# Light-cone leakage of a Gaussian nanobeam cavity mode

## Statement

A nanobeam cavity has lattice period $a$ and a mirror strength that rises linearly from the cavity centre,

$$\gamma(x)=2s|x| ,\qquad s>0 .$$

Its field amplitude along the beam axis then has the envelope $e^{-sx^2}$. Let $q=\pi/a$ be the carrier wavenumber and $k_c$ the edge of the light cone of the cladding. When the overlap of the two carrier lobes at $\pm q$ is dropped, the share of the spectral energy inside $|k|<k_c$ is

$$\boxed{\;\eta_0=\frac12\left[\operatorname{erfc}\!\left(\frac{\pi/a-k_c}{\sqrt{2s}}\right)-\operatorname{erfc}\!\left(\frac{\pi/a+k_c}{\sqrt{2s}}\right)\right]\;}$$

With the overlap kept, the share is

$$\eta_\pm=\frac{\eta_0\pm\varepsilon\,\operatorname{erf}\!\left(k_c/\sqrt{2s}\right)}{1\pm\varepsilon},\qquad \varepsilon=e^{-q^2/(2s)} ,$$

where the upper sign belongs to a mode that is even about the centre (cosine carrier) and the lower sign to an odd mode (sine carrier). The three shares are ordered as $\eta_-<\eta_0<\eta_+$.

A simple upper bound follows for $k_c<q$:

$$\eta_0<\frac12\exp\!\left[-\frac{(q-k_c)^2}{2s}\right].$$

## Premises and conventions

1. **Field.** The mode is described by one scalar amplitude on the beam axis, $f(x)=u(x)\cos(qx)$ for the even mode and $f(x)=u(x)\sin(qx)$ for the odd mode. The envelope $u$ is real. The transverse profile is taken to be the same at every $x$, so it cancels from any ratio of spectral energies. The carrier contains the Bloch harmonics $\pm\pi/a$ alone.

2. **Mirror strength.** $\gamma$ is the attenuation constant of the amplitude per unit length, so that moving outward from the centre
$$\frac{du}{d|x|}=-\gamma(x)\,u,\qquad u(0)=1 .$$
The linear law $\gamma=2s|x|$ holds on the whole axis. Here $\gamma$ has the unit of an inverse length and $s$ that of an inverse length squared.

3. **Cladding.** The beam is surrounded by a homogeneous, lossless, non-magnetic medium of refractive index $n_c$. At angular frequency $\omega$ and vacuum wavelength $\lambda$,
$$k_c=\frac{n_c\omega}{c}=\frac{2\pi n_c}{\lambda}.$$

4. **Spectrum.** The Fourier transform is $F(k)=\int_{-\infty}^{\infty}f(x)e^{-ikx}\,dx$. The spectral energy density is $|F(k)|^2$, and the light-cone share is
$$\eta=\frac{\int_{-k_c}^{k_c}|F(k)|^2\,dk}{\int_{-\infty}^{\infty}|F(k)|^2\,dk}.$$
This definition gives every wavenumber inside the cone the same weight. It is a spectral share, and a radiated power or a quality factor would need a further weight in $k$.

The abbreviations

$$p=\frac{q}{\sqrt{2s}},\qquad b=\frac{k_c}{\sqrt{2s}},\qquad z_\pm=p\pm b$$

turn the main result into $\eta_0=\frac12[\operatorname{erfc}(z_-)-\operatorname{erfc}(z_+)]$, with $\varepsilon=e^{-p^2}$.

## Proof

### Step 1: the envelope

For $x>0$ the envelope equation reads $u'/u=-2sx$. Integration from the centre gives

$$\ln u(x)=-\int_0^x 2sy\,dy=-sx^2 .$$

The equation in $|x|$ is the same on both sides of the centre, so $u$ is even and

$$u(x)=e^{-sx^2}$$

on the whole axis. The envelope is smooth at $x=0$, because its slope $-2sx\,u$ vanishes there from both sides. The amplitude falls to $1/e$ of its central value at $|x|=1/\sqrt s$.

### Step 2: why the boundary lies at $k_c$

In the cladding each Cartesian field component $\psi$ obeys $\nabla^2\psi+k_c^2\psi=0$. Insert a component with axial dependence $e^{ikx}$, that is $\psi=e^{ikx}\phi(y,z)$. The transverse part satisfies

$$\left(\partial_y^2+\partial_z^2\right)\phi+\left(k_c^2-k^2\right)\phi=0 .$$

For $|k|<k_c$ the squared transverse wavenumber $k_c^2-k^2$ is positive, and the outgoing solutions are waves that carry power away from the beam. For $|k|>k_c$ it is negative, and the solutions bounded at large distance decay away from the beam. The interval $|k|<k_c$ is therefore the part of the spectrum that couples to radiation.

### Step 3: the spectrum of the mode

Define the transform of the envelope,

$$G(\kappa)=\int_{-\infty}^{\infty}e^{-sx^2}\cos(\kappa x)\,dx .$$

Its derivative is $G'(\kappa)=-\int x\,e^{-sx^2}\sin(\kappa x)\,dx$. Since $x\,e^{-sx^2}=-\frac{1}{2s}\frac{d}{dx}e^{-sx^2}$, an integration by parts with vanishing boundary terms gives

$$G'(\kappa)=-\frac{\kappa}{2s}\,G(\kappa),\qquad G(0)=\sqrt{\frac{\pi}{s}} .$$

Hence

$$G(\kappa)=\sqrt{\frac{\pi}{s}}\;e^{-\kappa^2/(4s)} .$$

For the even mode, $\cos(qx)=\frac12(e^{iqx}+e^{-iqx})$ shifts this transform to the two carrier wavenumbers:

$$F(k)=\frac12\sqrt{\frac{\pi}{s}}\left[e^{-(k-q)^2/(4s)}+e^{-(k+q)^2/(4s)}\right].$$

For the odd mode, $\sin(qx)=\frac{1}{2i}(e^{iqx}-e^{-iqx})$ replaces the plus sign in the bracket by a minus sign and adds a factor $1/i$, which has modulus one. The exponents of the mixed term in the square add up to

$$-\frac{(k-q)^2+(k+q)^2}{4s}=-\frac{k^2+q^2}{2s}.$$

The spectral energy density of both modes is thus

$$|F(k)|^2=\frac{\pi}{4s}\left[e^{-(k-q)^2/(2s)}+e^{-(k+q)^2/(2s)}\pm2\,e^{-(k^2+q^2)/(2s)}\right].$$

The first two terms are the carrier lobes and the third is their overlap. Each lobe is a Gaussian in $k$ with variance $s$. The squared envelope $e^{-2sx^2}$ is a Gaussian in $x$ with variance $1/(4s)$. The product of the two variances is $1/4$ for every $s$, so a narrower lobe requires a longer mode.

### Step 4: the total spectral energy

Each lobe integrates over all $k$ to $\sqrt{2\pi s}$. The overlap term integrates to $\pm2\varepsilon\sqrt{2\pi s}$. Therefore

$$\int_{-\infty}^{\infty}|F|^2\,dk=\frac{\pi}{4s}\,\sqrt{2\pi s}\;2\,(1\pm\varepsilon).$$

Parseval's theorem requires this to equal $2\pi\int f^2\,dx$. For the even mode, $\cos^2(qx)=\frac12[1+\cos(2qx)]$ and the function $G$ with $s$ replaced by $2s$ give

$$\int_{-\infty}^{\infty}e^{-2sx^2}\cos^2(qx)\,dx=\frac12\sqrt{\frac{\pi}{2s}}\,(1+\varepsilon),$$

and multiplication by $2\pi$ reproduces the total above.

### Step 5: one lobe inside the light cone

The normalised share of the lobe at $+q$ that lies in $|k|<k_c$ is

$$\eta_0=\frac{1}{\sqrt{2\pi s}}\int_{-k_c}^{k_c}e^{-(k-q)^2/(2s)}\,dk .$$

Substitute $y=(q-k)/\sqrt{2s}$, so that $dk=-\sqrt{2s}\,dy$. The limit $k=k_c$ becomes $y=z_-$ and the limit $k=-k_c$ becomes $y=z_+$. Then

$$\eta_0=\frac{1}{\sqrt\pi}\int_{z_-}^{z_+}e^{-y^2}\,dy=\frac12\left[\operatorname{erfc}(z_-)-\operatorname{erfc}(z_+)\right],$$

by the definition $\operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-y^2}dy$.

The substitution $k\to-k$ maps the lobe at $-q$ onto the lobe at $+q$ and leaves the interval $|k|<k_c$ unchanged. Both lobes have the same share inside the cone. With the overlap dropped from numerator and denominator, the share of the whole mode is

$$\frac{2\eta_0\sqrt{2\pi s}}{2\sqrt{2\pi s}}=\eta_0 ,$$

which is the boxed result.

### Step 6: the overlap of the lobes

The overlap term contributes to the interval $|k|<k_c$ the amount

$$\pm2\varepsilon\int_{-k_c}^{k_c}e^{-k^2/(2s)}\,dk=\pm2\varepsilon\sqrt{2\pi s}\,\operatorname{erf}(b).$$

Adding it to the two lobes and dividing by the total of Step 4 gives

$$\eta_\pm=\frac{\eta_0\pm\varepsilon\operatorname{erf}(b)}{1\pm\varepsilon}.$$

The change caused by the overlap is

$$\eta_\pm-\eta_0=\pm\frac{\varepsilon\,[\operatorname{erf}(b)-\eta_0]}{1\pm\varepsilon}.$$

Its sign follows from a comparison of two Gaussian integrals. Let

$$M(p)=\frac{1}{\sqrt\pi}\int_{-b}^{b}e^{-(t-p)^2}\,dt ,$$

so that $M(p)=\eta_0$ and $M(0)=\operatorname{erf}(b)$. Differentiation gives

$$M'(p)=\frac{1}{\sqrt\pi}\left[e^{-(p+b)^2}-e^{-(p-b)^2}\right]<0\qquad(p,b>0).$$

Thus $\eta_0<\operatorname{erf}(b)$, and the order $\eta_-<\eta_0<\eta_+$ is proved.

The size of the overlap relative to $\eta_0$ is limited as well. Expanding the square in $M(p)$ and combining $t$ with $-t$ yields

$$\eta_0=\varepsilon\,\frac{2}{\sqrt\pi}\int_0^b e^{-t^2}\cosh(2pt)\,dt .$$

Since $\cosh(2pt)>1$ for $t>0$, the lobes outweigh the overlap inside the cone: $\eta_0>\varepsilon\operatorname{erf}(b)$. The relative change $(\eta_+-\eta_0)/\eta_0$ therefore lies between 0 and 1 for every $s$, $q$ and $k_c$, and its value for a given design follows from the formula for $\eta_+-\eta_0$.

## Consequences

### An upper bound and a slope rule

Let $k_c<q$, so that $z_->0$. Shifting the integration variable by $z_-$ gives

$$\operatorname{erfc}(z_-)=e^{-z_-^2}\,\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2-2z_-v}\,dv<e^{-z_-^2},$$

because the factor $e^{-2z_-v}$ is below one for $v>0$ and $\frac{2}{\sqrt\pi}\int_0^\infty e^{-v^2}dv=1$. The term $\operatorname{erfc}(z_+)$ is positive and is subtracted, hence

$$\eta_0<\frac12e^{-z_-^2}=\frac12\exp\!\left[-\frac{(q-k_c)^2}{2s}\right].$$

Let a target $\eta_*$ with $0<\eta_*<\frac12$ be set. The bound does not exceed $\eta_*$ if

$$s\le\frac{(q-k_c)^2}{2\ln[1/(2\eta_*)]} ,$$

and this condition is sufficient for $\eta_0<\eta_*$. It can be put in terms of lattice cells. At the distance $x=ma$ the mirror strength per period is $\gamma a=2sa^2m=gm$, where

$$g=2sa^2$$

is the increment of $\gamma a$ from one cell to the next. The condition becomes

$$g\le g_*=\frac{(\pi-k_ca)^2}{\ln[1/(2\eta_*)]} .$$

### Dependence on the cladding

At fixed $q$ and $s$, the derivative of the boxed result with respect to the cone edge is

$$\frac{\partial\eta_0}{\partial k_c}=\frac{1}{\sqrt{2\pi s}}\left[e^{-(q-k_c)^2/(2s)}+e^{-(q+k_c)^2/(2s)}\right]>0 .$$

It is the spectral density of one lobe at the two edges of the interval. A cladding of higher index has a larger $k_c$ at the same wavelength, and so it raises the leakage of a mode with the same carrier and envelope.

### Dependence on the slope

From $\partial z_\pm/\partial s=-z_\pm/(2s)$,

$$\frac{\partial\eta_0}{\partial s}=\frac{1}{2\sqrt\pi\,s}\left[z_-e^{-z_-^2}-z_+e^{-z_+^2}\right].$$

The function $ze^{-z^2}$ has the derivative $(1-2z^2)e^{-z^2}$ and decreases for $z>1/\sqrt2$. If $z_-\ge1/\sqrt2$, which means $q-k_c\ge\sqrt s$, the bracket is positive. Under this condition a flatter ramp of the mirror strength lowers the leakage.

## Numerical illustration: a silica-clad silicon nanobeam

Consider a model of a silicon nanobeam embedded in silica, with vacuum wavelength 1550 nm and period 330 nm. The cladding index is assumed to be 1.45. The mirror strength per period is assumed to grow by $g=$ 0.06 from each cell to the next, along the whole axis. The silicon core enters through this assumed ramp, so the results are those of the model.

**Carrier and cone.** The carrier lies at $q=\pi/a=$ 0.00952 nm⁻¹ and the cone edge at $k_c=2\pi n_c/\lambda=$ 0.00588 nm⁻¹. The carrier is outside the cone, with a margin $q-k_c=$ 0.00364 nm⁻¹.

**Envelope.** The slope parameter is $s=g/(2a^2)=$ 2.75 × 10⁻⁷ nm⁻². The amplitude falls to $1/e$ at $1/\sqrt s=$ 1910 nm, or 5.77 periods from the centre. The standard deviation of each spectral lobe is $\sqrt s=$ 5.25 × 10⁻⁴ nm⁻¹. This is less than the margin, so the condition $q-k_c\ge\sqrt s$ holds and a flatter ramp would lower the leakage.

**Leakage.** The arguments of the error functions are $z_-=$ 4.91 and $z_+=$ 20.7. The boxed result gives

$\eta_0=$ 1.97 × 10⁻¹².

The upper bound $\frac12e^{-z_-^2}$ is 1.75 × 10⁻¹¹. For the even mode, the overlap of the lobes changes the share by the relative amount $(\eta_+-\eta_0)/\eta_0=$ 1.8 × 10⁻⁶⁰.

**Effect of the larger cone.** The comparison keeps $\lambda$, $a$ and $s$ and sets the cladding index to 1.

| Quantity | Silica model | Index 1 |
|---|---|---|
| $k_c$ (nm⁻¹) | 0.00588 | 0.00405 |
| $z_-$ | 4.91 | 7.36 |
| $\eta_0$ | 1.97 × 10⁻¹² | 1.06 × 10⁻²⁵ |

The silica cone is wider by the factor $n_c$, and the leakage share is larger by the factor 1.86 × 10¹³.

**Slope for a target.** For a target share $\eta_*=$ 10⁻⁹, the slope rule gives $g_*=$ 0.0721 in the silica model. The assumed increment lies below this limit, and the leakage share computed above lies below the target.

The increment $g$ is varied in the plot of $\eta_0$ and its upper bound, with $\lambda=$ 1550 nm, $a=$ 330 nm and $n_c=$ 1.45 held fixed. Both curves rise steeply with $g$. The bound meets the target at $g_*$, while $\eta_0$ reaches it only at a larger increment, so the slope rule errs on the safe side.

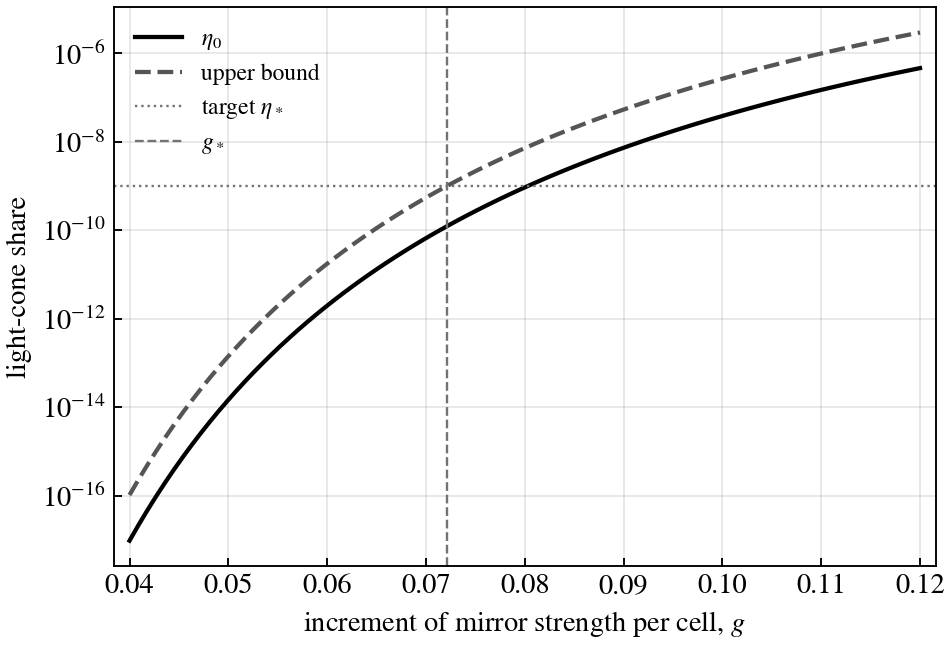

